\section{Adaptive multilevel splitting: limits and scaling}

\subsection{Premises and the law of the iteration number}

A water molecule on an alumina gate-oxide surface is bound in a state $A$ and desorbed in a state $B$. Let its dynamics be a strong Markov process with continuous paths that reaches $A\cup B$ with probability one. The committor $q(x)$ is the probability of reaching $B$ before $A$ from $x$, so $q=0$ on $A$ and $q=1$ on $B$. All paths start at points with $q=p$, where $0<p<1$, and end in $A$ or $B$. The quantity sought is $p$, the desorption probability per excursion. Logarithms are natural, and
\begin{equation}
\ell=-\ln p .
\end{equation}

Adaptive multilevel splitting runs $N$ such paths independently and ranks them by the maximum of a score, here a strictly increasing function of $q$. The ranking is then that of the maximum $M$ of $q$ along each path. While the lowest maximum $L$ is below 1, that path is killed. Its replacement copies a randomly chosen survivor up to the survivor's first passage of level $L$ and continues from there with fresh noise. (For $N=1$ the replacement starts at the highest point of the killed path.) The run stops when all $N$ paths have reached $B$, after $K$ iterations, and returns
\begin{equation}
\hat p=\left(1-\frac1N\right)^{K},\qquad 0^0=1 .
\end{equation}

To reach $B$, a path must first reach the level $q=m$, with $p\le m\le1$, and from there it succeeds with probability $m$. Hence $p=P(M\ge m)\,m$, or
\begin{equation}
P(M\ge m)=\frac pm,\qquad P\!\left(\ln\frac Mp\ge y\right)=e^{-y},\quad 0\le y\le\ell .
\end{equation}
Thus $\ln(M/p)$ is a unit-rate exponential variable cut off at $\ell$. A replacement started at level $L$ obeys the same law with $p$ replaced by $L$, whatever its entry point on that level. Each kill therefore advances one of $N$ independent slots by a fresh exponential step. The values visited in a slot below $\ell$ form a Poisson process of unit rate, and each of them is killed once. Adding the slots gives
\begin{equation}
K\sim\mathrm{Poisson}(N\ell).
\end{equation}

For a Poisson variable of mean $\mu$, $\mathrm E[r^K]=e^{\mu(r-1)}$. With $r=1-1/N$ and then $r=(1-1/N)^2$,
\begin{equation}
\mathrm E[\hat p]=e^{-\ell}=p,\qquad
\mathrm E[\hat p^{\,2}]=e^{-2\ell+\ell/N}.
\end{equation}
The estimator is unbiased for every $N\ge1$, and its relative variance is
\begin{equation}
v=\frac{\mathrm{Var}\,\hat p}{p^2}=p^{-1/N}-1=e^{g}-1,\qquad g=\frac{\ell}{N}.
\end{equation}

\subsection{Dimensional analysis of a desorption model}

Take as model an overdamped molecule at height $z$ with constant diffusion coefficient $D$ and free energy $F(z)=Ez/d$. State $A$ is $z\le0$, state $B$ is $z\ge d$, and paths start at $z=a$. The quantities $E$, $k_BT$, $a$, $d$ and $D$ yield two independent dimensionless groups,
\begin{equation}
\varepsilon=\frac{E}{k_BT},\qquad s=\frac ad .
\end{equation}
The coefficient $D$ contains a time that no other quantity can cancel, so $p$ does not depend on it. The committor obeys $q''=(\varepsilon/d)\,q'$ with $q(0)=0$ and $q(d)=1$, so
\begin{equation}
q(z)=\frac{e^{\varepsilon z/d}-1}{e^{\varepsilon}-1},\qquad
\ell=\ln\frac{e^{\varepsilon}-1}{e^{s\varepsilon}-1}.
\end{equation}
Since $q$ increases strictly with $z$, the height itself is a score that meets the premises. Three parameters $(\varepsilon,s,N)$ enter, but $v$ depends on them through the single number $g$.

\subsection{Regimes of the replica number}

\paragraph{Many replicas, $g\ll1$.} Expansion of the exponential gives
\begin{equation}
v=\frac{\ell}{N}+\frac{\ell^2}{2N^2}+O(g^3).
\end{equation}
A prescribed relative standard deviation $\delta$ requires
\begin{equation}
N\ge\frac{\ell}{\ln(1+\delta^2)}=\frac{\ell}{\delta^2}+\frac{\ell}{2}+O(\ell\delta^2).
\end{equation}

\paragraph{Few replicas, $g\gg1$.} Here $v=e^{g}(1-e^{-g})$, with leading form $p^{-1/N}$ and relative correction $-e^{-g}$. At $N=1$ the result is $v=(1-p)/p$, the relative variance of a single success-or-failure trial.

\paragraph{Crossover.} The standard deviation equals the mean when $v=1$, that is at
\begin{equation}
g=\ln2,\qquad N_\times=\frac{\ell}{\ln 2}=\log_2\frac1p .
\end{equation}
This is one replica per halving of the probability. If $p\to0$ with $N=c\,\ell$, the relative variance stays at $e^{1/c}-1$.

The relative variance bends upward from the many-replica form $g$ and approaches the few-replica form $e^g$ as $g$ grows. The figure shows $v=e^g-1$ and these two leading forms against $g=\ell/N$ on logarithmic axes; no other parameter has to be fixed. The vertical line marks the crossover $g=\ln2$, where $v=1$.

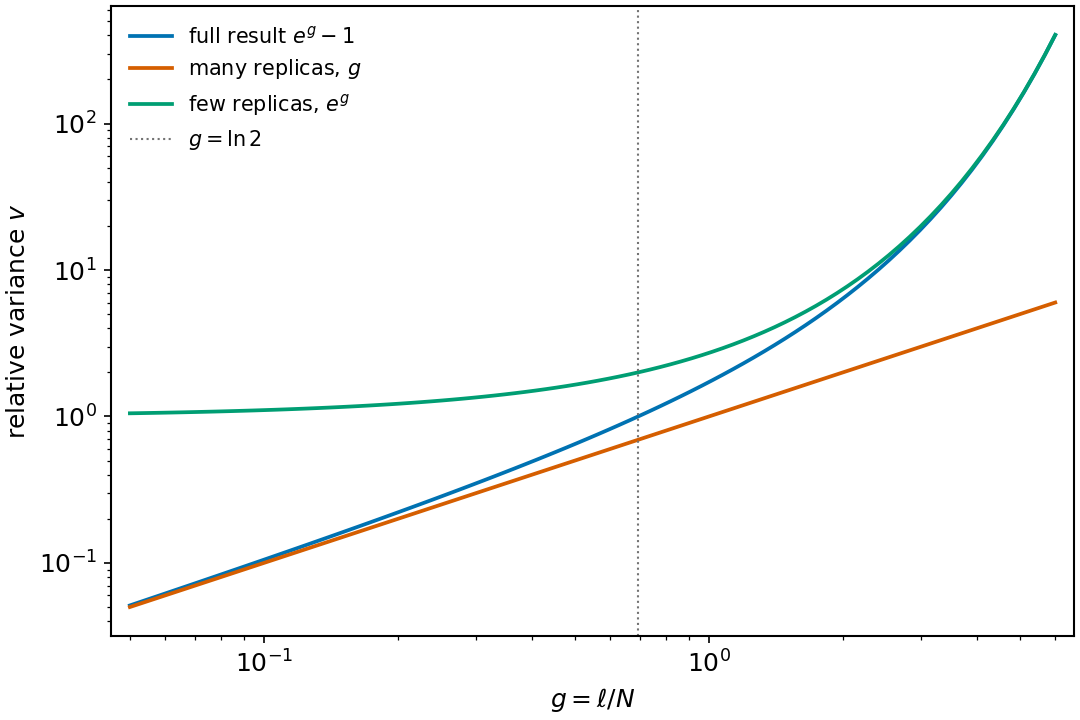

At large $g$ the runs that carry the mean are rare. Weighting the Poisson law of $K$ by $\hat p/p$ gives another Poisson law, of mean $(N-1)\ell$. Its centre lies $\ell$ iterations below that of the unweighted law, whose standard deviation is $\sqrt{N\ell}$. The distance is $\sqrt g$ standard deviations, and Chebyshev's inequality gives
\begin{equation}
P\bigl(K\le(N-1)\ell\bigr)\le\frac{N\ell}{\ell^2}=\frac1g .
\end{equation}
For $g\gg1$ the counts around which the mean is built are thus rarely drawn.

\subsection{Regimes of the probability and the cost}

Direct sampling with $n$ independent paths has relative variance $(1-p)/(np)$. For a likely event put $\eta=1-p\ll1$. Then, at $n=N$,
\begin{equation}
v=\frac{\eta}{N}+\frac{(N+1)\eta^2}{2N^2}+O(\eta^3),\qquad
v-\frac{1-p}{Np}=-\frac{(N-1)\eta^2}{2N^2}+O(\eta^3).
\end{equation}
The two methods agree to first order in $\eta$. For $p\to0$ at fixed $N$, splitting gives $p^{-1/N}$ where direct sampling gives $1/(Np)$.

Splitting also runs the replacements. Let cost be the number of paths started, each replacement counting as one. The mean cost is $N(1+\ell)$, and the product of relative variance and mean cost is
\begin{equation}
W=N(1+\ell)\left(e^{\ell/N}-1\right)=\ell(1+\ell)\left[1+\frac{\ell}{2N}+O(N^{-2})\right],
\end{equation}
against $W_{\rm dir}=e^{\ell}-1$ for direct sampling. Averaging independent runs leaves $W$ unchanged. For $N\to\infty$ the two products are equal when
\begin{equation}
e^{\ell}-1-\ell-\ell^2=\ell^2\left(-\frac12+\frac{\ell}{6}+\frac{\ell^2}{24}+\dots\right)=0 .
\end{equation}
The bracket increases from $-1/2$ without bound, so there is one positive root, $\ell_*=$ 1.793, or $p_*=$ 0.166. Splitting has the smaller product for $p<p_*$ and the larger one for $p>p_*$. At finite $N$ the term $\ell^2(1+\ell)/(2N)$ must be balanced by the change of the left side, whose slope at the root is $e^{\ell_*}-1-2\ell_*=\ell_*(\ell_*-1)$. The crossover moves to
\begin{equation}
\ell_*+\frac{\ell_*(1+\ell_*)}{2N(\ell_*-1)}+O(N^{-2}).
\end{equation}

\subsection{Regimes of temperature and starting height}

The logarithm in $\ell$ can be rewritten without approximation as
\begin{equation}
\ell=(1-s)\varepsilon-\ln(1-e^{-s\varepsilon})+\ln(1-e^{-\varepsilon}).
\end{equation}
Its limits are as follows.
\begin{itemize}
\item Low temperature, $s\varepsilon\gg1$ at fixed $s<1$: $\ell\simeq(1-s)\varepsilon+e^{-s\varepsilon}$. The variance in the regime $g\ll1$ then scales as $E(1-s)/(Nk_BT)$.
\item High temperature, $\varepsilon\ll1$: $\ell\simeq\ln(1/s)+(1-s)\varepsilon/2$. The leading term is that of free diffusion between two absorbing walls.
\item Low start, $s\varepsilon\ll1$: $\ell\simeq\ln\dfrac{e^{\varepsilon}-1}{s\varepsilon}-\dfrac{s\varepsilon}{2}$. Halving $a$ adds $\ln2$ to the leading term, hence one replica to $N_\times$.
\item High start, $1-s\ll1$ at fixed $\varepsilon$:
\begin{equation}
\ell\simeq\frac{(1-s)\varepsilon}{1-e^{-\varepsilon}}+\frac{(1-s)^2\varepsilon^2e^{-\varepsilon}}{2(1-e^{-\varepsilon})^2}.
\end{equation}
\end{itemize}
The crossovers lie at $\varepsilon=1$, or $T=E/k_B$, and at $s\varepsilon=1$, or $a=\lambda$ with the thermal length $\lambda=k_BTd/E$. For $s\ll1$ they enclose an intermediate range $1\ll\varepsilon\ll1/s$, in which $\ell\simeq\varepsilon-\ln(s\varepsilon)$.

\subsection{Numbers for the model surface}

The model takes an assumed free-energy rise $E=$ 1.0 eV, an assumed width $d=$ 5 \AA{} and an assumed starting height $a=$ 0.5 \AA. All values below belong to this model. At $T=$ 500 K one finds $\varepsilon=$ 23.2, $\lambda=$ 0.215 \AA{} and $s\varepsilon=$ 2.32, so the start lies above the thermal length. The probability is $p=$ 7.65 × 10⁻¹⁰ and $\ell=$ 20.991. The low-temperature form with its correction gives 20.986. The crossover $s\varepsilon=1$ lies at 1160 K and $\varepsilon=1$ at 1.16 × 10⁴ K.

The crossover replica number is $N_\times=$ 30.3. The following table spans it.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$N$ & $N\ell$ & $g$ & $v$ & $g+g^2/2$ & $e^g$\\
\hline
10 & 210 & 2.10 & 7.16 & 4.30 & 8.16\\
50 & 1050 & 0.420 & 0.522 & 0.508 & 1.52\\
200 & 4200 & 0.105 & 0.111 & 0.110 & 1.11\\
1000 & 2.10 × 10⁴ & 0.0210 & 0.0212 & 0.0212 & 1.02\\
\hline
\end{tabular}
\end{center}

With $N=$ 200 the relative standard deviation of one run is 0.333, at a mean cost of 4400 paths. Direct sampling reaches the same relative variance with 1.18 × 10¹⁰ paths.

Temperature changes the required replica number through $\ell$. For $\delta=$ 0.1, the smallest integer $N$ is:

\begin{center}
\begin{tabular}{rrrrr}
\hline
$T$ (K) & $s\varepsilon$ & $p$ & $\ell$ & $N$\\
\hline
300 & 3.87 & 7.44 × 10⁻¹⁶ & 34.8 & 3501\\
500 & 2.32 & 7.65 × 10⁻¹⁰ & 21.0 & 2110\\
700 & 1.66 & 2.68 × 10⁻⁷ & 15.1 & 1521\\
\hline
\end{tabular}
\end{center}

\subsection{Averaging logarithms}

An activation energy is obtained from $\ln p$, and the logarithm of an unbiased estimator is biased. For $N\ge2$ the Poisson mean and variance give
\begin{equation}
\mathrm E[\ln\hat p]=N\ell\ln\!\left(1-\frac1N\right)=-\ell-\frac{\ell}{2N}+O(\ell N^{-2}),
\end{equation}
\begin{equation}
\mathrm{Var}[\ln\hat p]=N\ell\ln^2\!\left(1-\frac1N\right)=\frac{\ell}{N}+O(\ell N^{-2}).
\end{equation}
The average of $\ln\hat p$ over $R$ independent runs has leading variance $\ell/(NR)$ and leading squared bias $\ell^2/(4N^2)$. They are equal at
\begin{equation}
R_\times=\frac{4N}{\ell}=\frac4g .
\end{equation}
For the model surface at 500 K with $N=$ 200, the leading bias is −0.0525 and $R_\times=$ 38.1. Beyond $R_\times$ further runs reduce a variance that is already below the squared bias. Averaging $\hat p$ first and taking the logarithm afterwards removes this floor: the average has mean $p$ and relative variance $v/R$, so its logarithm converges to $\ln p$ as $R\to\infty$ at fixed $N$.